Two small molecules sit in periodic boxes, A and B, each $a \times a \times c$. A supercell calculation gives $\varepsilon$ along $c$ and across it. Dividing the isolated polarizability $\alpha$ by the simple estimate $V(\varepsilon-1)/4\pi$, with $V$ the box volume, gives one curve per direction in panel (b).

- **A:** one direction follows the grey line, the other the orange curve.
- **B:** one direction follows the grey line, the other runs between teal and orange.

Which box is flat, which is tall, and which direction is grey in each?

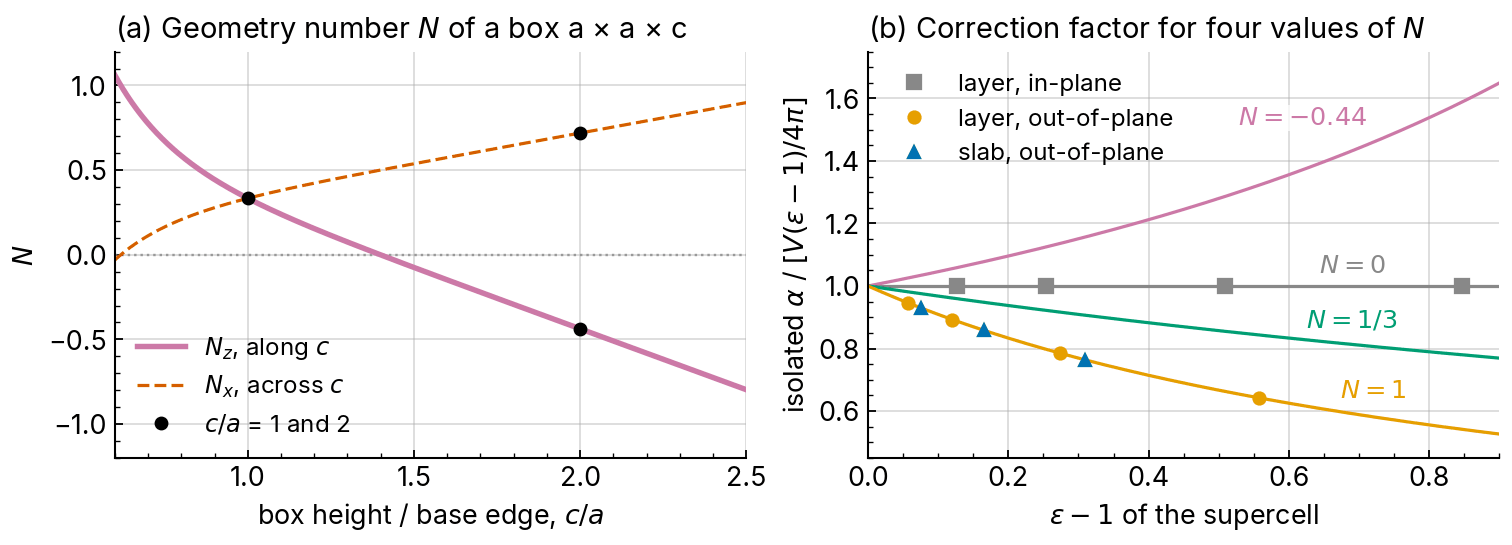

**Reasoning.** Treated as point dipoles, the periodic images change the driving field in proportion to $N$, and the plotted ratio is $1/[1+N(\varepsilon-1)]$. Grey therefore means $N=0$, and panel (a) offers two such boxes, one on each side of the cube.

The three geometry numbers of a box obey $N_z+2N_x=1$. If grey is across $c$, then $N_z=1$, the orange curve. **A is the flat box**, at the dashed line's zero. Its correction factors are those of a layer, though it holds a separate molecule.

If grey is along $c$, then $N_x=1/2$. **B is the tall box**; read its $c/a$ where the solid line crosses zero.

**Use it.** For B across $c$, at $\varepsilon-1=0.4$, the factor is $1/1.2\approx0.83$. Check that this point falls between teal and orange.